# Floquet narrowing of a superlattice miniband: response to a changed drive

## Result

An electron in one miniband of a semiconductor superlattice is driven by a uniform field along the growth axis. The field has a static part and an alternating part,

$$F(t)=F_0+F_1\cos\omega t ,\qquad F_1>0 .$$

The superlattice has period $a$, and neighbouring wells are coupled by a hopping energy $\gamma>0$. With the electron charge written as $-e$, the Hamiltonian in the basis of well states $|m\rangle$ is

$$H(t)=-\gamma\sum_m\big(|m+1\rangle\langle m|+|m\rangle\langle m+1|\big)+eaF(t)\sum_m m\,|m\rangle\langle m| .$$

Two dimensionless numbers describe the drive:

$$K=\frac{eF_1a}{\hbar\omega},\qquad n=\frac{eF_0a}{\hbar\omega}.$$

The static field is either absent ($n=0$) or tuned so that its Bloch frequency $eF_0a/\hbar$ is an integer multiple of $\omega$. The quasi-energy band is then

$$\boxed{\;\varepsilon_n(\kappa)=-2\gamma\,J_n(-K)\cos\kappa=-2\gamma\,(-1)^nJ_n(K)\cos\kappa\;}$$

and its width is

$$W_n=4\gamma\,|J_n(K)| .$$

Here $J_n$ is the Bessel function of the first kind, and $\kappa$ is the wave number times $a$ at $t=0$. Quasi-energies are defined modulo $\hbar\omega$; the branch written here is the cycle average of the band energy.

Without a static field the band has zero width at the zeros of $J_0$. The first one is $K=z_1=$ 2.405. An electron that starts in one well then returns to it after each full cycle, which is dynamic localisation. For any integer $n$, the root-mean-square displacement from the starting well after a whole number of cycles is

$$\sigma(t)=\frac{a\,W_n\,t}{2\sqrt2\,\hbar}.$$

The premises are a single band, nearest-neighbour hopping, an infinite lattice, a uniform field and no scattering.

## Question

A model superlattice has period 10 nm and an assumed hopping energy $\gamma$ of 1 meV. It is driven at $\omega/2\pi=$ 1.5 × 10¹² s$^{-1}$ with amplitude $F_1=$ 10⁶ V/m and no static field. How does the width of the quasi-energy band respond to each of these changes, made one at a time?

1. The amplitude $F_1$ rises by 5 %.
2. The frequency rises by 5 % at fixed amplitude.
3. The hopping energy rises by 5 %.
4. The amplitude is doubled.
5. A static field with Bloch frequency $\omega$ is added.

Two further changes start from the collapsed band, for which the amplitude has first been set to $K=z_1$:

6. The amplitude departs from its collapse value by 2 %, upwards or downwards.
7. A second-neighbour hopping energy $\gamma_2$, assumed to be 0.1 meV, is added.

## Answer in brief

Changes 1 and 4 narrow the band, and change 4 also inverts it. Changes 2, 3 and 5 widen it. Changes 6 and 7 both reopen the collapsed band, and change 6 does so for either sign of the departure.

## Prediction by reasoning

The reference drive has $K=$ 1.61, which lies below $z_1$. On the interval $0<K<z_1$ both $J_0$ and $J_1$ are positive, and $J_0'=-J_1$. Hence $J_0$ falls throughout this interval.

**Change 1: larger amplitude.** $K$ is proportional to $F_1$, so it rises and the band narrows. The size follows from the logarithmic response

$$\frac{d\ln W_0}{d\ln F_1}=-S,\qquad S=\frac{K J_1(K)}{J_0(K)} .$$

At the reference drive $S=$ 2.05. Since $S$ exceeds 1, the relative narrowing is larger than the relative rise in amplitude. To first order the width changes by −10.3 %.

**Change 2: higher frequency.** $K$ is proportional to $1/\omega$, so the response coefficient is $+S$. The band widens, to first order by 10.3 %. In the time picture, the field reverses sooner, the electron sweeps a smaller range of wave numbers, and the average over the band cancels less.

**Change 3: stronger hopping.** $K$ does not contain $\gamma$. The width is therefore multiplied by the same factor as $\gamma$, and the collapse amplitude stays where it is.

**Change 4: doubled amplitude.** The first-order law would give a relative change of $-S$, which is below $-1$ and impossible for a width. The finite change has to be read from $J_0$ itself. The new $K$ lies between the first zero $z_1$ and the second zero $z_2=$ 5.52 of $J_0$, so $J_0(K)$ is negative. The coefficient of $\cos\kappa$ has changed sign: the band minimum has moved from $\kappa=0$ to $\kappa=\pi$.

The width can be bounded without evaluating $J_0$ at the new drive. Between $z_1$ and $z_2$ the derivative $-J_1$ vanishes once, at $K=$ 3.83, where $|J_0|=$ 0.403. This is the largest magnitude in that interval. It is smaller than the reference value $J_0=$ 0.449, so the inverted band is narrower than the reference band.

**Change 5: added static field.** The factor $J_0$ is replaced by $J_1$ in magnitude. The ratio of the new width to the old one is

$$\frac{W_1}{W_0}=\frac{J_1(K)}{J_0(K)}=\frac SK .$$

For $K\to0$ this ratio vanishes: a static field on its own leaves no band. For $K\to z_1$ from below it grows without bound, because $W_0$ vanishes and $W_1$ does not. The sign of the response therefore depends on the drive. The two widths are equal at $K=$ 1.43, and this is the sole crossing below $z_1$, as proved below. The reference drive lies above the crossing, so the static field widens the band.

The two curves first cross at $K=$ 1.43, below the reference drive, in this plot of $4\gamma J_0(K)$ and $4\gamma J_1(K)$ for $\gamma=$ 1 meV; the magnitude of each is the band width without and with the resonant static field. At the doubled amplitude the curve for $n=0$ is negative, which marks the inverted band, and its magnitude is smaller than at the reference drive.

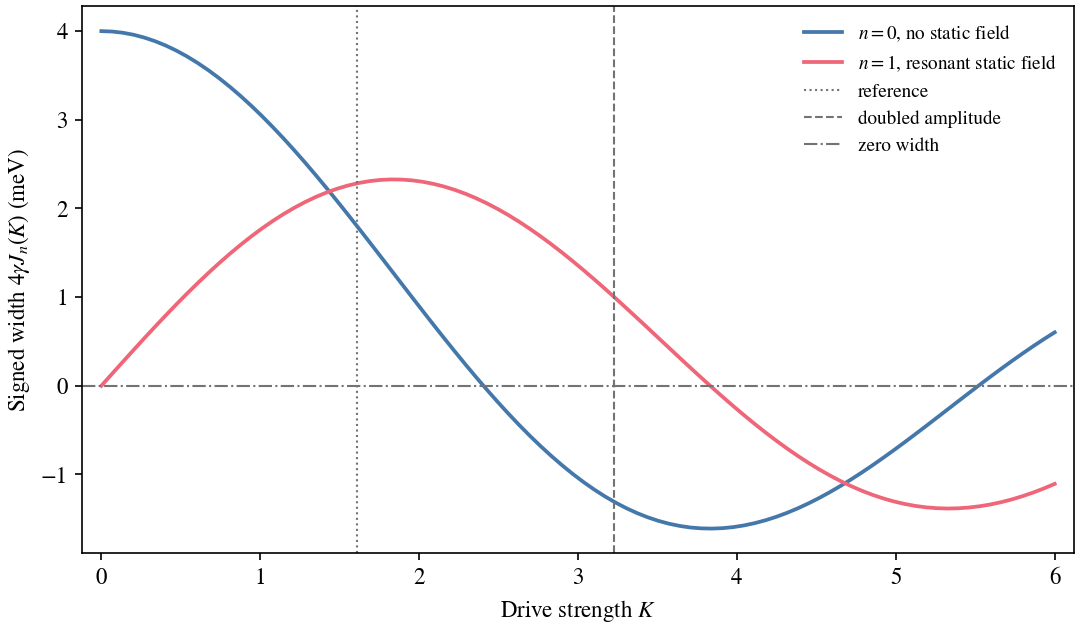

**Change 6: departure from collapse.** The width contains the magnitude of $J_0$, and $J_0$ passes through $z_1$ with the nonzero slope $-J_1(z_1)$. The band opens on both sides, linearly in the departure. For a relative departure $\delta$,

$$W_0\simeq4\gamma\,z_1J_1(z_1)\,|\delta| .$$

**Change 7: second-neighbour hopping.** A hop over two periods collects twice the field phase. Its factor is $J_0(K_2)$, where $K_2$ is twice $K$. At the collapse $K_2=2z_1$, which is not a zero of $J_0$. The first-neighbour part stays at zero, while the second-neighbour part gives the band a finite width proportional to $\gamma_2$.

## Prediction by calculation

The photon energy is 6.20 meV. The reference width is 1.79 meV, compared with $4\gamma=$ 4 meV for the undriven band. The first five changes give the following values.

| Change | $K$ | Width (meV) | Relative change of width (%) |
|---|---|---|---|
| Reference | 1.61 | 1.79 | 0 |
| 1. Amplitude raised | 1.69 | 1.61 | −10.3 |
| 2. Frequency raised | 1.54 | 1.97 | 9.70 |
| 3. Hopping raised | 1.61 | 1.88 | 5 |
| 4. Amplitude doubled | 3.22 | 1.31 | −27.2 |
| 5. Static field added | 1.61 | 2.28 | 27.3 |

The static field in change 5 is $F_0=\hbar\omega/(ea)=$ 6.20 × 10⁵ V/m.

The collapse amplitude is

$$F_{1,c}=\frac{z_1\hbar\omega}{ea},$$

which is 1.49 × 10⁶ V/m for this superlattice. For change 6 the linear law gives a width of 0.0999 meV. The full formula gives 0.101 meV below the collapse amplitude and 0.0989 meV above it. The width below is the larger one because $J_0''(z_1)=J_1(z_1)/z_1$ is positive: the falling curve is steeper before the zero than after it.

For change 7 the width is

$$W=4\gamma_2\,|J_0(2z_1)| ,$$

or 0.0950 meV.

For nearest-neighbour hopping, the displacement law turns the widths into distances. After 10 cycles of the reference drive, an electron that started in one well has a root-mean-square displacement of 64.3 nm. With the static field of change 5 it is 81.8 nm after the same time. At the collapse amplitude with $\gamma_2=0$ it is zero at the end of each cycle.

The widths in meV and the nonzero displacements rest on the assumed hopping energies, so they belong to the model.

## Proof of the band formula

**Removing the position term.** Let $c_m(t)$ be the amplitude in well $m$. The Schrödinger equation reads

$$i\hbar\dot c_m=-\gamma(c_{m+1}+c_{m-1})+eaF(t)\,m\,c_m .$$

Define the accumulated field phase

$$A(t)=\frac{ea}{\hbar}\int_0^tF(t')\,dt'=n\omega t+K\sin\omega t$$

and set $c_m=e^{-imA(t)}b_m$. The time derivative of the phase factor cancels the position term, which leaves

$$i\hbar\dot b_m=-\gamma\big(e^{-iA}b_{m+1}+e^{iA}b_{m-1}\big).$$

**Bloch waves.** This equation is invariant under a shift of $m$. The ansatz $b_m=e^{im\kappa}\beta(t)$ gives

$$i\hbar\dot\beta=E(t)\beta,\qquad E(t)=-2\gamma\cos\big(\kappa-A(t)\big).$$

The electron moves through the undriven band with the wave number $[\kappa-A(t)]/a$. The corresponding solution is a Houston state:

$$c_m(t)=e^{im[\kappa-A(t)]}\exp\!\Big(-\frac i\hbar\int_0^tE(t')\,dt'\Big).$$

**One full cycle.** Let $T=2\pi/\omega$. Then $A(T)=2\pi n$, so $e^{-imA(T)}=1$ for integer $n$. It follows that

$$c_m(T)=e^{-i\varepsilon T/\hbar}c_m(0),\qquad \varepsilon=\frac{1}{T}\int_0^TE(t)\,dt .$$

The state is a Floquet state, and its quasi-energy is the cycle average of the energy.

**The average.** With $\theta=\omega t$ and the integral representation

$$J_n(x)=\frac1{2\pi}\int_0^{2\pi}e^{i(x\sin\theta-n\theta)}\,d\theta ,$$

the average phase factor is

$$\frac{1}{T}\int_0^Te^{-iA(t)}dt=\frac1{2\pi}\int_0^{2\pi}e^{-i(n\theta+K\sin\theta)}d\theta=J_n(-K)=(-1)^nJ_n(K).$$

This average is real. Inserting it and its complex conjugate into

$$E(t)=-\gamma\big(e^{i\kappa}e^{-iA}+e^{-i\kappa}e^{iA}\big)$$

gives $\varepsilon_n(\kappa)=-2\gamma J_n(-K)\cos\kappa$. As $\cos\kappa$ runs from $-1$ to $1$, the quasi-energy covers a range of width $4\gamma|J_n(K)|$.

## Proof of the displacement law

An electron that starts in well $m=0$ has equal amplitude at all $\kappa$. Write

$$b_m(t)=\int_{-\pi}^{\pi}\frac{d\kappa}{2\pi}\,e^{im\kappa}\,\tilde b(\kappa,t),\qquad \tilde b(\kappa,0)=1 .$$

Let $Z(t)=\int_0^te^{-iA(t')}dt'=|Z|e^{i\chi}$. The phase collected at each $\kappa$ gives

$$\tilde b(\kappa,t)=e^{ix\cos(\kappa+\chi)},\qquad x=\frac{2\gamma|Z(t)|}{\hbar}.$$

Multiplication of $b_m$ by $m$ corresponds to $i\,\partial/\partial\kappa$ acting on $\tilde b$. Parseval's theorem then yields

$$\langle m^2\rangle=\int_{-\pi}^{\pi}\frac{d\kappa}{2\pi}\left|\frac{\partial\tilde b}{\partial\kappa}\right|^2=\int_{-\pi}^{\pi}\frac{d\kappa}{2\pi}\,x^2\sin^2(\kappa+\chi)=\frac{x^2}{2}.$$

After a whole number of cycles $|Z(t)|=t\,|J_n(K)|$. Therefore

$$\sigma=a\sqrt{\langle m^2\rangle}=\frac{\sqrt{2}\,a\gamma t\,|J_n(K)|}{\hbar}=\frac{aW_nt}{2\sqrt2\,\hbar}.$$

If $J_n(K)=0$, then $x=0$ at the end of each cycle and the electron is back in its starting well.

## Proof of the response rules

**Amplitude and frequency.** For $0<K<z_1$ the width is $W_0=4\gamma J_0(K)$. From $J_0'=-J_1$,

$$\frac{d\ln W_0}{d\ln K}=-\frac{KJ_1(K)}{J_0(K)}=-S .$$

At fixed $\omega$ one has $d\ln K=d\ln F_1$, and at fixed $F_1$ one has $d\ln K=-d\ln\omega$. These give the coefficients $-S$ and $+S$.

**The crossing of $W_0$ and $W_1$.** Let $D(K)=J_0(K)-J_1(K)$. For $0\le K\le1$ the alternating power series give $J_0\ge1-K^2/4$ and $J_1\le K/2$. Hence $D\ge1-K^2/4-K/2\ge1/4$, and there is no crossing. For $1\le K<z_1$, the relation $J_1'=J_0-J_1/K$ gives

$$D'(K)=-J_0(K)-\Big(1-\frac{1}{K}\Big)J_1(K)<0 .$$

Since $D(1)>0$ and $D(z_1)=-J_1(z_1)<0$, there is one crossing. Below it the resonant static field narrows the band, and between it and $z_1$ the static field widens the band.

**Second neighbours.** The added term $-\gamma_2\sum_m(|m+2\rangle\langle m|+|m\rangle\langle m+2|)$ contributes $-2\gamma_2\cos2(\kappa-A)$ to $E(t)$. For $n=0$ the cycle average of $e^{-2iA}$ is $J_0(K_2)$, where $K_2$ is twice $K$, so

$$\varepsilon(\kappa)=-2\gamma J_0(K)\cos\kappa-2\gamma_2\cos(2\kappa)\,J_0(K_2) .$$

At $K=z_1$ the first term vanishes. The second covers a range of $4|\gamma_2||J_0(2z_1)|$, which is the width used for change 7.